# Minimum width of a current aperture between deep-acceptor blocks in Ga₂O₃

In the current-aperture vertical transistor considered here, electrons flow down through an n-type opening between two nitrogen-implanted blocking regions. The lateral junctions deplete the opening from both sides. With $L_{ap}$ the drawn width of the opening, undepleted electrons remain at zero bias if and only if

$$L_{ap}>2w,\qquad w=\sqrt{\frac{2\varepsilon V_{bi}N_A}{qN_D(N_A+N_D)}} .$$

The zero-bias conductance of the aperture per unit gate width is then

$$\frac{G}{W}=\frac{q\mu N_D(L_{ap}-2w)}{t}.$$

## Conventions and model

- $q>0$ is the elementary charge, and $W$ is the device length along the gate-width direction.
- $t$ is the aperture thickness along the vertical current, and $\mu$ is the electron mobility in that direction.
- $N_D$ is the density of shallow donors in the aperture, all ionised. The aperture contains no acceptors. Neutral aperture material therefore holds $N_D$ free electrons per unit volume.
- $N_A$ is the net acceptor density in the blocks: nitrogen acceptors minus any donors in the same volume. In a neutral block, this is the density of acceptors still empty. Filling all of them gives the space-charge density $-qN_A$.
- $qV_{bi}$ is the height of the Fermi level in neutral aperture material above that in a neutral block, measured with the band edges aligned.
- $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity along the junction normal.

The junctions are planar and abrupt, and the electrostatic field depends on the lateral coordinate alone. The blocks are wide enough to contain their own space charge. Aperture and blocks are in equilibrium with each other, and the drain voltage used to define $G$ tends to zero.

## Derivation 1: integrate Poisson's equation

**Step 1: the charge.** Put one junction at $x=0$, with the block at $x<0$ and the aperture at $x>0$. In the depletion approximation the charge density is

$$\rho=\begin{cases}-qN_A, & -x_p<x<0\\ +qN_D, & 0<x<w\end{cases}$$

and zero outside these layers.

**Step 2: the field.** Gauss's law, $dE/dx=\rho/\varepsilon$, with zero field at both outer edges gives

$$E=-\frac{qN_A(x+x_p)}{\varepsilon}\ \ (-x_p<x<0),\qquad E=-\frac{qN_D(w-x)}{\varepsilon}\ \ (0<x<w).$$

The two expressions must agree at $x=0$, so $N_Ax_p=N_Dw$.

**Step 3: the potential.** Integrating $-E$ across both layers gives the potential of the neutral aperture relative to the neutral block. In equilibrium this equals $V_{bi}$:

$$V_{bi}=\frac{q}{2\varepsilon}\left(N_Dw^2+N_Ax_p^2\right).$$

Substituting $x_p=N_Dw/N_A$,

$$V_{bi}=\frac{qN_Dw^2}{2\varepsilon}\,\frac{N_A+N_D}{N_A},$$

and solving for the positive $w$ gives the stated depletion width.

**Step 4: two junctions.** The second junction is the mirror image of the first. A neutral core needs the full potential step $V_{bi}$ on each side, and therefore a depleted layer of width $w$ on each side. The width left for the core is $L_{ap}-2w$. If this is zero or negative, no neutral core fits.

**Step 5: the conductance.** A small drain voltage $V$ across the thickness $t$ drives the vertical current density $q\mu N_DV/t$ in the core. The depleted layers contribute none in this approximation. Multiplying by the core's cross-section $W(L_{ap}-2w)$ and dividing by $VW$ gives the stated $G/W$.

## Derivation 2: minimise the free energy of charge transfer

This route asks how many electrons leave the aperture to fill acceptors. It neither integrates the potential nor prescribes a depleted layer.

**Step 1: the energy balance.** Start with neutral regions and flat bands. Let electrons carrying charge of magnitude $Q_1$ and $Q_2$ per unit junction area move into the left and right blocks. Apart from the field energy, each electron releases $qV_{bi}$. The free energy per unit junction area is therefore

$$\Omega=\int\frac{D^2}{2\varepsilon}\,dx-V_{bi}(Q_1+Q_2),$$

where $D=\varepsilon E$.

**Step 2: the best arrangement for fixed charges.** At each junction $|D|=Q_i$. Inside the aperture, $D$ changes sign between the two junctions, so a plane with $D=0$ separates the two halves of the problem.

At distance $s$ from junction $i$, on its side of that plane, $|D|$ equals $Q_i$ minus the positive charge already passed. At most $N_D$ electrons per unit volume can be removed, so

$$|D(s)|\ge Q_i-qN_Ds .$$

In the block, at most $N_A$ acceptors per unit volume can be filled, so likewise $|D(s)|\ge Q_i-qN_As$. Both bounds are met when the electrons nearest the junction leave and the acceptors nearest the junction fill. The two emptied layers do not overlap, because the aperture cannot lose more than it holds: $Q_1+Q_2\le qN_DL_{ap}$.

**Step 3: the minimum field energy.** Integrating the squared bounds up to the points where they vanish gives, for one junction,

$$u(Q)=\int_0^{Q/qN_D}\frac{(Q-qN_Ds)^2}{2\varepsilon}ds+\int_0^{Q/qN_A}\frac{(Q-qN_As)^2}{2\varepsilon}ds
=\frac{Q^3}{6\varepsilon q}\left(\frac1{N_D}+\frac1{N_A}\right).$$

**Step 4: the equilibrium charge.** Each junction contributes $\omega(Q)=u(Q)-V_{bi}Q$. Setting its derivative to zero,

$$\frac{Q^2}{2\varepsilon q}\left(\frac1{N_D}+\frac1{N_A}\right)=V_{bi}
\quad\Rightarrow\quad
Q_*=\sqrt{\frac{2\varepsilon qV_{bi}N_AN_D}{N_A+N_D}} .$$

Since $\omega''(Q)>0$ for $Q>0$, this is the minimum.

**Step 5: the finite supply of electrons.** There are two cases.

- If $2Q_*<qN_DL_{ap}$, both junctions reach $Q_*$ and electrons remain in the aperture.
- If $2Q_*\ge qN_DL_{ap}$, convexity makes equal charges the best division of any total. Because $\omega$ falls up to $Q_*$, the minimum lies at $Q_1=Q_2=qN_DL_{ap}/2$. Every electron has then left.

The condition for remaining electrons is thus $L_{ap}>2Q_*/(qN_D)$. Dividing $Q_*$ by $qN_D$ gives

$$\frac{Q_*}{qN_D}=\sqrt{\frac{2\varepsilon V_{bi}N_A}{qN_D(N_A+N_D)}}=w,$$

which is the stated threshold.

**Step 6: the conductance.** The remaining mobile charge per unit area of the lateral junction plane is $qN_DL_{ap}-2Q_*$. It drifts vertically at speed $\mu V/t$, so

$$\frac GW=\frac{\mu\,(qN_DL_{ap}-2Q_*)}{t}=\frac{q\mu N_D(L_{ap}-2w)}{t}.$$

## Worked example

Consider a model aperture with $N_D=$ 10¹⁷ cm⁻³ between blocks with net $N_A=$ 10¹⁸ cm⁻³. The junction normal lies along $a^*$ of monoclinic Ga₂O₃, for which $\varepsilon_r=$ 10.2 at room temperature (compiled value, Gopalan 2020). The model uses an assumed built-in potential of 3 V, an assumed mobility of 100 cm²/(V s) and an assumed thickness of 500 nm.

| Quantity | Model result |
|---|---:|
| Depletion width in the aperture, $w$ | 175 nm |
| Depletion width in each block, $x_p$ | 17.5 nm |
| Minimum aperture width, $2w$ | 351 nm |

Two assumed drawn widths show the effect on conductance:

| $L_{ap}$ | Conducting width | $G/W$ |
|---:|---:|---:|
| 500 nm | 149 nm | 47.8 mS/mm |
| 1000 nm | 649 nm | 208 mS/mm |

Doubling the drawn width multiplies the conductance by 4.35. The factor exceeds 2 because the depleted width $2w$ is subtracted once from either drawn width:

$$\frac{2L_{ap}-2w}{L_{ap}-2w}=2+\frac{2w}{L_{ap}-2w}.$$

The threshold scales as $\sqrt{V_{bi}}$ at fixed doping and permittivity, so the assumed built-in potential enters the minimum width directly.

The zero-bias conductance per unit gate width, $G/W$, is plotted against the drawn width $L_{ap}$ for three donor densities $N_D$, with $N_A=$ 10¹⁸ cm⁻³, $\varepsilon_r=$ 10.2, $V_{bi}=$ 3 V, $\mu=$ 100 cm²/(V s) and $t=$ 500 nm held fixed. Each curve stays at zero up to its threshold $L_{ap}=2w$ and then rises linearly. A higher donor density moves the threshold to a smaller width and makes the rise steeper.

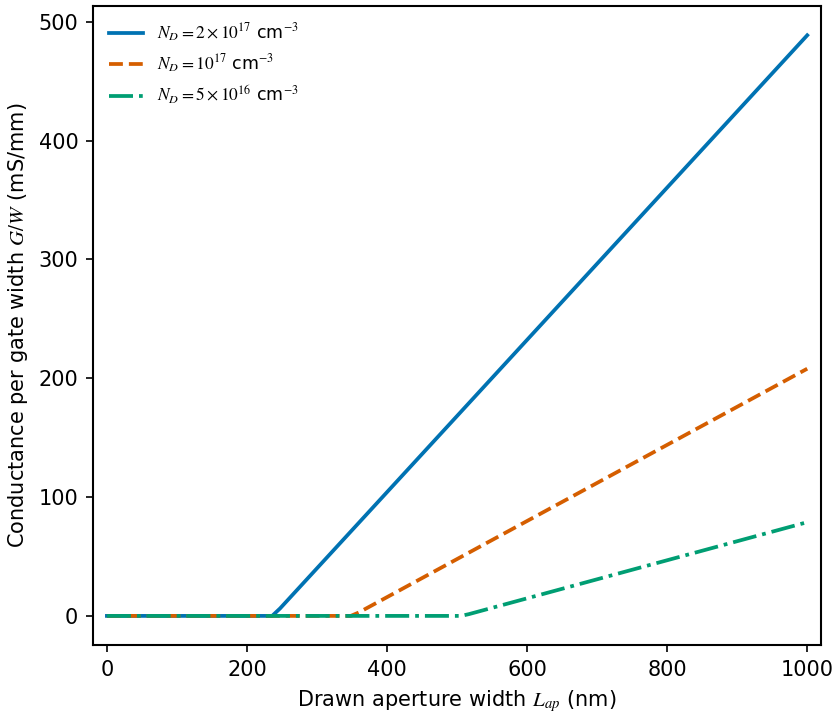

## What each route assumes

Both routes use the conventions and model stated at the start, including a linear dielectric and one mobility for all conducting electrons. They differ in the following premises.

| | Poisson route | Free-energy route |
|---|---|---|
| Space charge | Fully depleted layers with sharp edges are assumed | The layers follow from the limits $N_D$ and $N_A$ on charge transfer |
| Equilibrium | The potential step between neutral regions equals $V_{bi}$ | The free energy is a minimum |
| Energy per electron | Not needed | Each transfer releases $qV_{bi}$, apart from field energy, whatever the number already transferred |
| Direction of transfer | Fixed by the assumed signs of charge | Electrons pass from the aperture to empty acceptors |
| Threshold | No room remains for a neutral core | No electrons remain in the aperture |
| Conductance | Current density times core area | Remaining mobile charge times drift speed |